Which Δ valleys are lower in a half-relaxed SiGe layer on Si(001), and by how much?

I have a Si0.7Ge0.3 layer on Si(001), and half of its misfit has relaxed. The remaining strain splits the six Δ valleys of the conduction band into two along the growth axis (Δ2) and four in the plane (Δ4), but I get a different sign each time I work it out. Which group is lower, and what is the splitting in meV? Does the order change for a silicon film grown on top of the layer? I would like to follow it from Hooke's law to the number.

ANSWER

In your layer Δ4 is lower. In a silicon film on top of it Δ2 is lower. With e for the in-plane strain, both follow from

E(Δ2) − E(Δ4) = −Ξu (1 + 2C12/C11) e.

For your layer this gives 93.9 meV in a model whose misfit, deformation potential and stiffness ratio are assumed; their values are stated in Problems 6 to 8.

Conventions and premises:

• x, y and z are the cubic axes, and z is the growth axis.
• Strain is measured from the relaxed lattice of the layer in question. Extension is positive, so e > 0 is tension and e < 0 is compression.
• Energies are electron energies: a lower valley is one that electrons prefer.
• Elasticity is linear, the strain is uniform, and valley energies are taken to first order in strain.
• The alloy is treated as a cubic crystal of diamond structure with averaged properties.

PROBLEM 1. The strain along the growth axis

A (001) layer has εxx = εyy = e and no shear in the plane. Its top surface is free. Find εzz and the relative change of volume.

Solution. Without shear, the elastic energy per volume of a cubic crystal is

U = ½ C11 (εxx² + εyy² + εzz²) + C12 (εxx εyy + εyy εzz + εzz εxx).

Setting εxx = εyy = e gives

U = ½ C11 (2e² + εzz²) + C12 (e² + 2e εzz).

The normal stress on the surface is the derivative with respect to εzz:

σzz = C11 εzz + 2 C12 e.

A free surface carries no stress, and the stress is uniform because the strain is. So σzz = 0 throughout the layer, and

εzz = −2 (C12/C11) e.

The shear stresses σxz = 2 C44 εxz and σyz = 2 C44 εyz vanish too, which makes εxz = εyz = 0 and justifies leaving them out.

The relative change of volume is the trace of the strain:

Tr ε = 2e + εzz = 2e (1 − C12/C11).

PROBLEM 2. Does it matter that the valley minimum moves?

Strain can shift a valley minimum in k-space as well as in energy. Show that the shift in k-space has no effect on the minimum energy to first order in strain.

Solution. Let s scale the strain, and let q be the distance in k-space from the unstrained minimum along one principal direction of the valley. Measure q in coordinates that deform with the reciprocal lattice. Near the minimum,

E = E0 + a q² + s (D + G q), with a > 0.

Here D is the energy shift at fixed q = 0, and G describes how strain tilts the band. Setting dE/dq = 0 gives

q = −s G/(2a).

Putting this back gives

E(min) = E0 + s D − s² G²/(4a).

The displacement enters at order s². The terms left out of E, of orders s², s q² and q³, also contribute from order s² upwards, because q is of order s. The other two principal directions each add a term of the same form as the one found here.

To first order the valley shift is therefore s D, the shift at the original minimum.

PROBLEM 3. Two constants describe every valley

Each valley is a nondegenerate band minimum on a cubic axis. Find the most general first-order shift of the valley on the +z axis, then that of the other five.

Solution. A shift linear in strain has the form

δE = Σ Sij εij,

with a symmetric array of coefficients S. The diamond structure is unchanged by a quarter turn about z combined with a fractional translation. The translation leaves a uniform strain as it is, and the quarter turn leaves the +z valley in place. So S must be unchanged by the quarter turn.

That turn takes x to y and y to −x. Comparing S before and after gives four conditions:

Sxx = Syy
Sxy = −Sxy, so Sxy = 0
Sxz = −Syz
Syz = Sxz

The last two together require Sxz = Syz = 0. Two independent constants remain:

δE(z) = Sxx (εxx + εyy) + Szz εzz.

Now define Ξd = Sxx and Ξu = Szz − Sxx. Then

δE(z) = Ξd Tr ε + Ξu εzz.

A cubic rotation that carries z into x or y gives the valleys on those axes:

δE(x) = Ξd Tr ε + Ξu εxx
δE(y) = Ξd Tr ε + Ξu εyy

Uniform strain preserves the inversion symmetry of the diamond structure, so the valleys at +k and −k shift together. That covers all six.

Ξd multiplies the volume change and acts on all valleys alike. Ξu multiplies the extension along the valley's own axis, so it alone can split them. From here on, Ξu > 0 is a premise.

PROBLEM 4. The splitting and its sign

Combine Problems 1 and 3 to find E(Δ2) − E(Δ4). Which group is lower under tension, and which under compression?

Solution. The unstrained valleys have equal energy. The Δ2 valleys lie on ±z, and the Δ4 valleys on ±x and ±y. Hence

E(Δ2) = E0 + Ξd Tr ε + Ξu εzz
E(Δ4) = E0 + Ξd Tr ε + Ξu e

The volume term cancels in the difference:

E(Δ2) − E(Δ4) = Ξu (εzz − e) = −Ξu (1 + 2C12/C11) e.

For the sign, write the bracket as (C11 + 2C12)/C11. Elastic stability of a cubic crystal requires C11 + 2C12 > 0 and C11 − C12 > 0. Adding the first to twice the second gives 3C11 > 0. The bracket is therefore positive, and with Ξu > 0:

• tension, e > 0: the difference is negative, and Δ2 is lower;
• compression, e < 0: the difference is positive, and Δ4 is lower.

The shape of the unit cell gives a way to check the sign. If the relaxed cell has edge aL, the strained cell has edges a∥ = aL (1 + e) in the plane and a⊥ = aL (1 + εzz) along z. So

E(Δ2) − E(Δ4) = Ξu (a⊥ − a∥)/aL.

The valleys along the longer edge lie higher. Compression in the plane makes the cell taller than it is wide, which raises the growth-axis pair.

PROBLEM 5. How the two groups share the splitting

Write δ for E(Δ2) − E(Δ4). How far does each group lie from the mean energy of the six valleys?

Solution. The mean counts Δ2 twice and Δ4 four times:

Ē = [2 E(Δ2) + 4 E(Δ4)]/6.

Subtracting it from each energy gives

E(Δ2) − Ē = +(2/3) δ
E(Δ4) − Ē = −(1/3) δ

The mean itself moves by

Ξd Tr ε + Ξu (2εzz + 4e)/6 = (Ξd + Ξu/3) Tr ε,

which depends on the volume change alone.

So under compression Δ4 lies |δ|/3 below the mean, while under tension Δ2 lies 2|δ|/3 below it. For equal |δ|, the lowest group is twice as far below the mean under tension as under compression.

PROBLEM 6. How much strain is left after partial relaxation?

The substrate has lattice constant aS, and the relaxed layer would have aL = aS (1 + f), where f is the misfit. A fraction ρ of the misfit has relaxed, equally along x and y. Find e, then evaluate it for your layer.

Solution. The in-plane lattice constant has moved the fraction ρ of the way from aS to aL:

a∥ = aS + ρ (aL − aS) = aS (1 + ρ f).

The strain of the layer is measured from its own relaxed lattice constant:

e = (a∥ − aL)/aL = −(1 − ρ) f/(1 + f).

The limits agree with the definition. For ρ = 1 the strain is zero, and for ρ = 0 it is (aS − aL)/aL.

For the numbers, take a misfit proportional to the germanium fraction x, f = x f1, with an assumed f1 = 0.04 for pure germanium on silicon. With x = 0.3 this gives

f = 0.0120.

Half relaxed means ρ = 1/2, so

e = −0.593 percent.

The layer is under compression. By Problem 4, that already puts Δ4 below Δ2.

PROBLEM 7. The silicon film on top

A silicon film grows on the half-relaxed layer and adopts its in-plane lattice constant. Find the film's strain and its valley splitting.

Solution. The relaxed lattice constant of the film is aS, the same as that of the substrate. Its strain is therefore

e(film) = (a∥ − aS)/aS = ρ f = 0.600 percent.

This is tension: the lattice constant of the half-relaxed layer lies between aS and aL, so it is too small for the alloy and too large for silicon.

The stiffnesses of silicon are C11 = 165.64 GPa and C12 = 63.94 GPa (compiled values, Oses 2018). They give

C12/C11 = 0.386
εzz(film) = −2 (C12/C11) e(film) = −0.463 percent

For the deformation potential, assume Ξu = 9 eV. Then

E(Δ2) − E(Δ4) = Ξu (εzz − e) = −95.7 meV.

The sign is negative, so Δ2 is lower in the film. The magnitude is a model value because it rests on the assumed f1 and Ξu.

PROBLEM 8. Your layer

Find the valley splitting of the half-relaxed Si0.7Ge0.3 layer. Then find how electrons in the Δ valleys divide between the two groups at 300 K.

Solution. Problems 4 and 6 combine into one formula:

E(Δ2) − E(Δ4) = Ξu (1 + 2C12/C11) (1 − ρ) f/(1 + f).

The minus sign of the splitting and the minus sign of the compressive strain have cancelled. For the alloy, assume a stiffness ratio C12/C11 = 0.38 and the same Ξu = 9 eV as in the film. Step by step:

in-plane strain: e = −0.593 percent
growth-axis strain: εzz = −2 (C12/C11) e = 0.451 percent
difference: εzz − e = 1.04 percent

Multiplying the difference by Ξu gives

E(Δ2) − E(Δ4) = 93.9 meV.

The sign is positive, so the four in-plane valleys are the lower group. By Problem 5 they lie 31.3 meV below the mean of the six, and the growth-axis pair lies 62.6 meV above it.

The splitting is proportional to 1 − ρ. In this model the same layer without any relaxation would have twice the splitting, 188 meV, and a fully relaxed one would have none.

The relaxed fraction ρ is varied from 0 to 1 in the plot of E(Δ2) − E(Δ4) for the alloy layer and for a silicon film on top of it, with x = 0.3, f1 = 0.04, Ξu = 9 eV and the two stiffness ratios held fixed. As ρ grows, the splitting of the layer falls to zero from above, while that of the film starts at zero and becomes more negative. At every partial relaxation Δ4 is therefore lower in the layer and Δ2 is lower in the film.

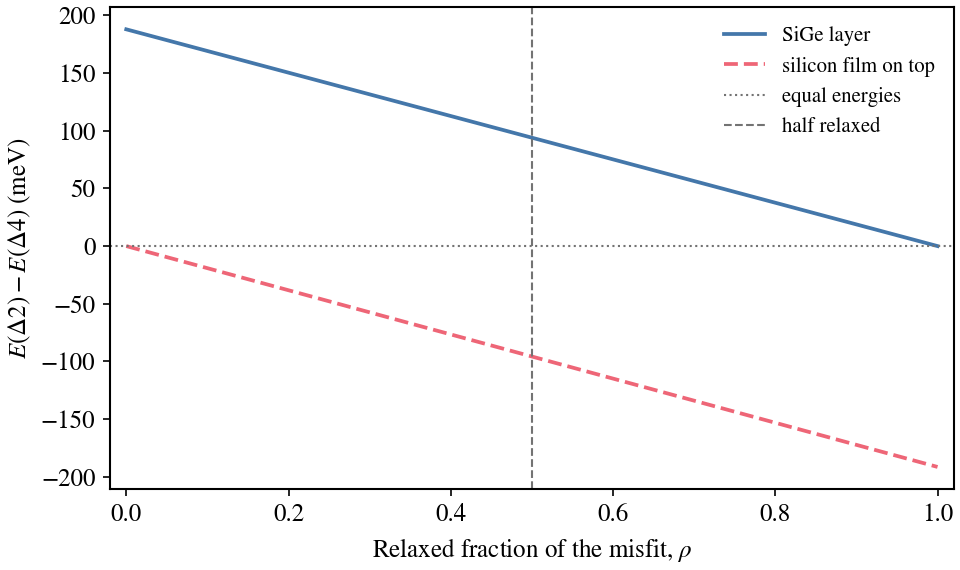

For the electrons, assume parabolic valleys with equal density-of-states masses and Boltzmann statistics. A valley with its minimum at Ei then holds a number of electrons proportional to

∫ √E′ exp[−(Ei + E′)/kT] dE′, from E′ = 0 to ∞.

The factor exp(−Ei/kT) comes out of the integral, and what remains is the same for all six valleys. With four valleys at the lower energy and two higher by δ, the share of Δ4 is

4/[4 + 2 exp(−δ/kT)].

Without strain this is 2/3. At 300 K, with δ = 93.9 meV and kT = 25.9 meV, it is 98.7 percent. The remaining 1.30 percent of the Δ electrons are in the two growth-axis valleys.